\noindent Dear colleague,

In a model of point charges, the potential at a cation site of MgO follows from the Laplace expansion of $1/r_{12}$. I set it out for you as a problem with its solution, carried as far as the splitting of a $d$ level and the shift of that splitting under pressure.

\section*{The problem}

Take the rock-salt lattice of MgO, with the origin at a cation site and the axes along the cube edges. Treat the ions as fixed point charges, $+Ze$ on the magnesium sites and $-Ze$ on the oxygen sites, with $e>0$ and an assumed charge number $Z=2$. They act through Coulomb's law in vacuum, in SI units. The nearest-neighbour distance has the assumed value $R=0.21$~nm. The first three shells around the origin are six anions at distance $R$ along $\langle100\rangle$, twelve cations at $\sqrt2\,R$ along $\langle110\rangle$, and eight anions at $\sqrt3\,R$ along $\langle111\rangle$. The central ion is not counted among the sources.

Let the central site hold a model impurity with one $d$ electron. Its five degenerate orbitals $f(r)Y_{2m}$ have the normalised radial probability density
\begin{equation}
w(r)=r^2f(r)^2=\frac{1}{6!}\Bigl(\frac{2}{b}\Bigr)^{7}r^6e^{-2r/b},
\label{eq:w}
\end{equation}
with an assumed length $b=0.02$~nm. Leave out spin, and treat the potential to first order within these five orbitals. Since $Z$, $R$ and $b$ are assumed, the potentials and energies below are those of the model.

For the elastic constants of MgO take the compiled values $c_{11}=306$~GPa and $c_{12}=95$~GPa (listed by R{\aa}sander, 2015).

\begin{enumerate}
\item[(a)] Expand $1/|\mathbf r_1-\mathbf r_2|$ in spherical harmonics and bound the error of truncating the series.
\item[(b)] Find the potential of the six nearest anions through sixth order in $r/R$. Compare it with the direct Coulomb sum at $r/R=0.25$ along $[001]$ and $[111]$.
\item[(c)] Find the splitting of the $d$ level by these six anions.
\item[(d)] Find what the second and third shells add to the splitting.
\item[(e)] Find the pressure coefficient of the splitting in (c) at zero pressure, if $R$ follows the linear elastic strain of the host while $Z$ and $b$ stay fixed.
\end{enumerate}

\section*{(a) The expansion and its remainder}

Write $r_<$ and $r_>$ for the smaller and the larger of $r_1$ and $r_2$, put $t=r_</r_>$, and let $\gamma$ be the angle between the two vectors. I take $r_1\ne r_2$, so that $t<1$. The law of cosines gives
\begin{equation}
\frac{1}{|\mathbf r_1-\mathbf r_2|}
=\frac{1}{r_>}\,(1-2t\cos\gamma+t^2)^{-1/2}
=\frac{1}{r_>}\,(1-te^{i\gamma})^{-1/2}(1-te^{-i\gamma})^{-1/2}.
\label{eq:cos}
\end{equation}
The middle form contains the generating function of the Legendre polynomials, in which the coefficient of $t^l$ is $P_l(\cos\gamma)$. The last form lets us bound that coefficient. For $|z|<1$ the binomial series
\begin{equation}
(1-z)^{-1/2}=\sum_{k=0}^\infty\beta_kz^k,\qquad
\beta_k=\frac{1}{4^k}\binom{2k}{k}>0,
\end{equation}
converges absolutely, so we may multiply the two series and collect powers of $t$:
\begin{equation}
P_l(\cos\gamma)=\sum_{k=0}^{l}\beta_k\beta_{l-k}\cos[(l-2k)\gamma].
\end{equation}
All the weights are positive, and therefore $|P_l(\cos\gamma)|\le P_l(1)$. At $\gamma=0$ the generating function is $1/(1-t)$, which gives $P_l(1)=1$ and hence $|P_l|\le1$.

Take the $Y_{lm}$ orthonormal on the sphere, with the Condon--Shortley phase, and let $\mathbf n_1$, $\mathbf n_2$ be the unit vectors along $\mathbf r_1$, $\mathbf r_2$. The addition theorem states that
\begin{equation}
P_l(\cos\gamma)=\frac{4\pi}{2l+1}\sum_{m=-l}^{l}Y^*_{lm}(\mathbf n_1)Y_{lm}(\mathbf n_2).
\end{equation}
With it, Eq.~\eqref{eq:cos} becomes the Laplace expansion,
\begin{equation}
\begin{split}
\frac{1}{|\mathbf r_1-\mathbf r_2|}
&=\sum_{l=0}^\infty\frac{r_<^l}{r_>^{l+1}}P_l(\cos\gamma)\\
&=\sum_{l=0}^\infty\sum_{m=-l}^{l}\frac{4\pi}{2l+1}\,\frac{r_<^l}{r_>^{l+1}}\,
Y^*_{lm}(\mathbf n_1)Y_{lm}(\mathbf n_2).
\end{split}
\label{eq:laplace}
\end{equation}
If you stop after $l=L$, the remainder $\rho_L$ obeys
\begin{equation}
|\rho_L|\le\frac{1}{r_>}\sum_{l=L+1}^\infty t^l=\frac{1}{r_>}\,\frac{t^{L+1}}{1-t},
\label{eq:bound}
\end{equation}
with equality at $\gamma=0$. The series thus converges geometrically in $r_</r_>$, and uniformly in the angles at fixed $t<1$.

\section*{(b) The six nearest anions}

Define the scales
\begin{equation}
\kappa=\frac{Ze}{4\pi\varepsilon_0}=2.880\ \mathrm{V\,nm},\qquad
V_0=\frac{\kappa}{R}=\frac{2.880\ \mathrm{V\,nm}}{0.21\ \mathrm{nm}}=13.71\ \mathrm{V},
\end{equation}
and the harmonics $C_{lm}=\sqrt{4\pi/(2l+1)}\,Y_{lm}$, for which $C_{l0}=P_l(\cos\theta)$. Apply Eq.~\eqref{eq:laplace} to each anion at $R\mathbf n_j$, with the field point at $r\mathbf n$. The potential, with its zero at infinity, is
\begin{equation}
V(\mathbf r)=-\kappa\sum_{l=0}^\infty\frac{r_<^l}{r_>^{l+1}}\,S_l(\mathbf n),\qquad
S_l=\sum_{j=1}^{6}P_l(\mathbf n\cdot\mathbf n_j)=\sum_mA_{lm}C_{lm}(\mathbf n),
\label{eq:V}
\end{equation}
where $A_{lm}=\sum_jC^*_{lm}(\mathbf n_j)$, and $r_<$, $r_>$ now refer to $r$ and $R$.

The anions come in opposite pairs and $P_l(-x)=(-1)^lP_l(x)$, so every odd $l$ drops out. For even $l$ the two anions on the $z$ axis contribute $2\delta_{m0}$ to $A_{lm}$. The other four lie at $\theta=\pi/2$, $\varphi=k\pi/2$, so that
\begin{equation}
A_{lm}=2\delta_{m0}+C_{lm}(\pi/2,0)\sum_{k=0}^{3}e^{-imk\pi/2}.
\end{equation}
The sum over $k$ equals 4 when $m$ is a multiple of 4 and vanishes otherwise. Through $l=6$ we therefore need $P_2(0)=-1/2$, $P_4(0)=3/8$, $P_6(0)=-5/16$ and
\begin{equation}
C_{4,\pm4}=\frac{\sqrt{70}}{16}\sin^4\theta\,e^{\pm4i\varphi},\qquad
C_{6,\pm4}=\frac{3\sqrt{14}}{32}\sin^4\theta\,(11\cos^2\theta-1)\,e^{\pm4i\varphi}.
\end{equation}
They give $A_{00}=6$, $A_{20}=0$ and
\begin{equation}
A_{40}=\frac72,\quad A_{4,\pm4}=\frac{\sqrt{70}}{4},\quad
A_{60}=\frac34,\quad A_{6,\pm4}=-\frac{3\sqrt{14}}{8}.
\end{equation}
Inside the octahedron, where $t=r/R<1$, the potential is then
\begin{equation}
V=-V_0\Bigl[6+\frac72\,t^4K_4(\mathbf n)+\frac34\,t^6K_6(\mathbf n)\Bigr]+\delta V,
\label{eq:oct}
\end{equation}
with the cubic harmonics
\begin{align}
K_4&=C_{40}+\sqrt{\frac{5}{14}}\,(C_{44}+C_{4,-4})
=\frac52\Bigl(n_x^4+n_y^4+n_z^4-\frac35\Bigr),\label{eq:K4}\\
K_6&=C_{60}-\sqrt{\frac72}\,(C_{64}+C_{6,-4}).
\end{align}
The remainder $\delta V$ contains the even orders from $l=8$ upward, each with $|S_l|\le6$. Summing the geometric series as in Eq.~\eqref{eq:bound}, we obtain
\begin{equation}
|\delta V|\le\frac{6V_0\,t^8}{1-t^2}.
\label{eq:dV}
\end{equation}

At the centre, $V(0)=-6V_0=-82.28$~V. Along $[001]$ both cubic harmonics equal 1, while along $[111]$ we have $K_4=-2/3$ and $K_6=16/9$. You can check Eq.~\eqref{eq:oct} against the direct Coulomb sums on these two lines:
\begin{align}
V_{[001]}&=-V_0\Bigl[\frac{1}{1-t}+\frac{1}{1+t}+\frac{4}{\sqrt{1+t^2}}\Bigr],\\
V_{[111]}&=-V_0\Bigl[\frac{3}{\sqrt{1+t^2-2t/\sqrt3}}+\frac{3}{\sqrt{1+t^2+2t/\sqrt3}}\Bigr].
\end{align}
At $t=0.25$, that is at $r=0.0525$~nm, the comparison runs as follows.

\begin{center}
\begin{tabular}{lrr}
\hline
Quantity (mV) & $[001]$ & $[111]$\\
\hline
Term $l=4$ & $-187.50$ & $125.00$\\
Term $l=6$ & $-2.51$ & $-4.46$\\
Sum of the two terms & $-190.01$ & $120.53$\\
Direct sum, $V-V(0)$ & $-190.67$ & $120.36$\\
Remainder $\delta V$ & $-0.66$ & $-0.17$\\
\hline
\end{tabular}
\end{center}

Both remainders lie within the bound of $1.34$~mV given by Eq.~\eqref{eq:dV}. The potential energy $-eV$ of an electron at this radius is higher than at the centre in the direction of an anion, and lower along the body diagonal.

\section*{(c) The splitting of the $d$ level}

The density \eqref{eq:w} extends beyond $r=R$, so I return to Eq.~\eqref{eq:V}, which holds on both sides of that sphere. For each $r\ne R$ the uniform convergence allows us to integrate over angles term by term, and the sphere $r=R$ itself has zero weight in the radial integral. The angular integrals between $d$ orbitals are given by the Gaunt formula in terms of $3j$ symbols:
\begin{equation}
\int Y^*_{2m}C_{lM}Y_{2m'}\,\mathrm d\Omega
=5(-1)^m
\begin{pmatrix}2&l&2\\0&0&0\end{pmatrix}
\begin{pmatrix}2&l&2\\-m&M&m'\end{pmatrix}.
\end{equation}
The triangle rule removes every $l>4$. The term $l=0$ shifts the five orbitals equally, and $S_1$, $S_2$, $S_3$ vanish. The first-order splitting therefore comes from $l=4$ alone, with no truncation error. The corresponding part of $-eV$ has the matrix
\begin{equation}
H_{mm'}=\frac72\,e\kappa\,G(R)\,(K_4)_{mm'},\qquad
G(R)=\int_0^\infty w(r)\,\frac{r_<^4}{r_>^5}\,\mathrm dr.
\end{equation}
In the order $m=2,1,0,-1,-2$ the Gaunt formula gives
\begin{equation}
(K_4)_{mm'}=\frac{1}{21}
\begin{pmatrix}
1&0&0&0&5\\
0&-4&0&0&0\\
0&0&6&0&0\\
0&0&0&-4&0\\
5&0&0&0&1
\end{pmatrix}.
\end{equation}
The orbital $m=0$ and the symmetric combination of $m=\pm2$ have the eigenvalue $6/21$; they form the doublet $e_g$, with the shapes $3z^2-r^2$ and $x^2-y^2$. The orbitals $m=\pm1$ and the antisymmetric combination of $m=\pm2$ have the eigenvalue $-4/21$; they span the triplet $t_{2g}$, with the shapes $xz$, $yz$ and $xy$. The splitting is
\begin{equation}
\Delta=E(e_g)-E(t_{2g})=\frac{10}{21}\cdot\frac72\,e\kappa\,G(R)=\frac53\,e\kappa\,G(R).
\label{eq:Delta}
\end{equation}
Since $G>0$, the triplet lies lower.

To evaluate $G$, split the integral at $r=R$:
\begin{equation}
G=G_{\rm in}+G_{\rm out}
=\frac{1}{R^5}\int_0^Rw\,r^4\,\mathrm dr+R^4\int_R^\infty\frac{w}{r^5}\,\mathrm dr.
\label{eq:split}
\end{equation}
Substituting $x=2r/b$ and $u=2R/b$ gives
\begin{equation}
G_{\rm in}=\frac{1}{6!\,R\,u^4}\int_0^ux^{10}e^{-x}\,\mathrm dx,\qquad
G_{\rm out}=\frac{u^5(1+u)e^{-u}}{6!\,R},
\label{eq:G}
\end{equation}
where the remaining integral is the lower incomplete gamma function of order 11. Our data give $u=21$ and $G=0.1231\ \mathrm{nm^{-1}}$, so that
\begin{equation}
\Delta=\frac53\times2.880\ \mathrm{eV\,nm}\times0.1231\ \mathrm{nm^{-1}}
=590.8\ \mathrm{meV}.
\end{equation}
Of this, $588.6$~meV comes from $r<R$ and $2.2$~meV from $r>R$.

If you use the interior form \eqref{eq:oct} at all radii, you get instead
\begin{equation}
\Delta_0=\frac53\,eV_0\,\frac{\langle r^4\rangle}{R^4},\qquad
\langle r^4\rangle=\frac{10!}{6!}\Bigl(\frac b2\Bigr)^4.
\end{equation}
Here $\langle r^4\rangle/R^4=0.02592$ and $\Delta_0=592.3$~meV. This is an overestimate, because $r^4/R^5$ exceeds the correct kernel $R^4/r^5$ for $r>R$. The excess is $0.26$ per cent of $\Delta$.

The length $b$ is varied in the figure, at fixed $Z=2$ and $R=0.21$~nm, to show you $\Delta$, its part from $r<R$, and $\Delta_0$. At the assumed $b=0.02$~nm the three nearly coincide, but they separate as more of the density lies outside the anion shell. While $\Delta_0$ keeps growing as $b^4$, the full splitting passes through a maximum near $b=0.060$~nm, where the mean radius $\langle r\rangle=7b/2$ reaches $R$.

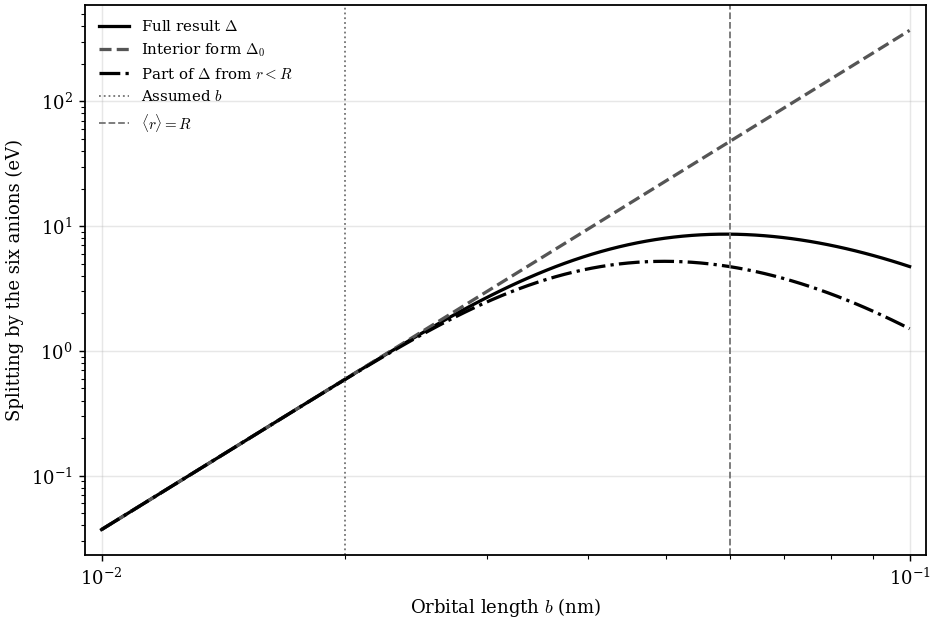

\section*{(d) The second and third shells}

Each shell has the full symmetry of the cube. For any such shell, $r^l\sum_jP_l(\mathbf n\cdot\mathbf n_j)$ is a harmonic polynomial, homogeneous of degree $l$, with that symmetry. Inversion removes the odd degrees. At degree 2 the invariants are multiples of $r^2$, which is not harmonic, so this term vanishes too. At degree 4 the invariants are combinations of $x^4+y^4+z^4$ and $r^4$, whose Laplacians are $12r^2$ and $20r^2$. The harmonic combination is thus $x^4+y^4+z^4-\frac35r^4$, which by Eq.~\eqref{eq:K4} is proportional to $r^4K_4$.

We fix the constant by setting $\mathbf n$ along $z$, where $K_4=1$. For shell $s$,
\begin{equation}
\sum_jP_4(\mathbf n\cdot\mathbf n_j)=B_sK_4(\mathbf n),\qquad B_s=\sum_jP_4(n_{jz}).
\end{equation}
The first shell has $B_1=7/2$, as before, and the next two have
\begin{equation}
B_2=4P_4(0)+8P_4(1/\sqrt2)=-\frac74,\qquad
B_3=8P_4(1/\sqrt3)=-\frac{28}{9}.
\end{equation}
The second shell consists of cations and enters with the opposite sign of charge. For the cluster of 26 ions, the coefficient $7/2$ in Eq.~\eqref{eq:oct} is therefore replaced by
\begin{equation}
B_1-\frac{B_2}{2^{5/2}}+\frac{B_3}{3^{5/2}}=3.610.
\end{equation}
The angular function is unchanged, so the eigenstates are still $e_g$ and $t_{2g}$. Evaluating Eq.~\eqref{eq:G} at each shell radius, we find
\begin{equation}
\begin{split}
\Delta_{26}&=\frac{10}{21}\,e\kappa\,\bigl[B_1G(R)-B_2G(\sqrt2\,R)+B_3G(\sqrt3\,R)\bigr]\\
&=(590.8+52.4-33.8)\ \mathrm{meV}
=609.4\ \mathrm{meV}.
\end{split}
\end{equation}
The twelve cations increase the splitting and the eight anions reduce it. Together they add $3.1$ per cent to the value for the octahedron.

\section*{(e) The pressure coefficient}

A hydrostatic pressure $p$ produces the same strain $\epsilon$ along the three cube axes. Hooke's law for a cubic crystal reads $-p=(c_{11}+2c_{12})\epsilon$, and our premise that $R$ follows the host gives, at $p=0$,
\begin{equation}
\frac{\mathrm d\ln R}{\mathrm dp}=-\frac{1}{c_{11}+2c_{12}}.
\end{equation}
Now differentiate Eq.~\eqref{eq:split} with respect to $R$ at fixed $w$. The moving limits contribute $+w(R)/R$ and $-w(R)/R$, which cancel. The prefactors leave $R\,\mathrm dG/\mathrm dR=-5G_{\rm in}+4G_{\rm out}$, so by Eq.~\eqref{eq:Delta}
\begin{equation}
\nu\equiv-\frac{\mathrm d\ln\Delta}{\mathrm d\ln R}=5-9\,\frac{G_{\rm out}}{G}=4.967.
\end{equation}
The part of the electron density outside the anion shell thus lowers the exponent from the value 5 that belongs to $\Delta_0$. Combining the two derivatives, you obtain for the six-anion model a splitting that grows under compression at the rate
\begin{equation}
\frac{\mathrm d\Delta}{\mathrm dp}=\frac{\nu\,\Delta}{c_{11}+2c_{12}}
=\frac{4.967\times590.8\ \mathrm{meV}}{496\ \mathrm{GPa}}
=5.92\ \mathrm{meV/GPa}.
\end{equation}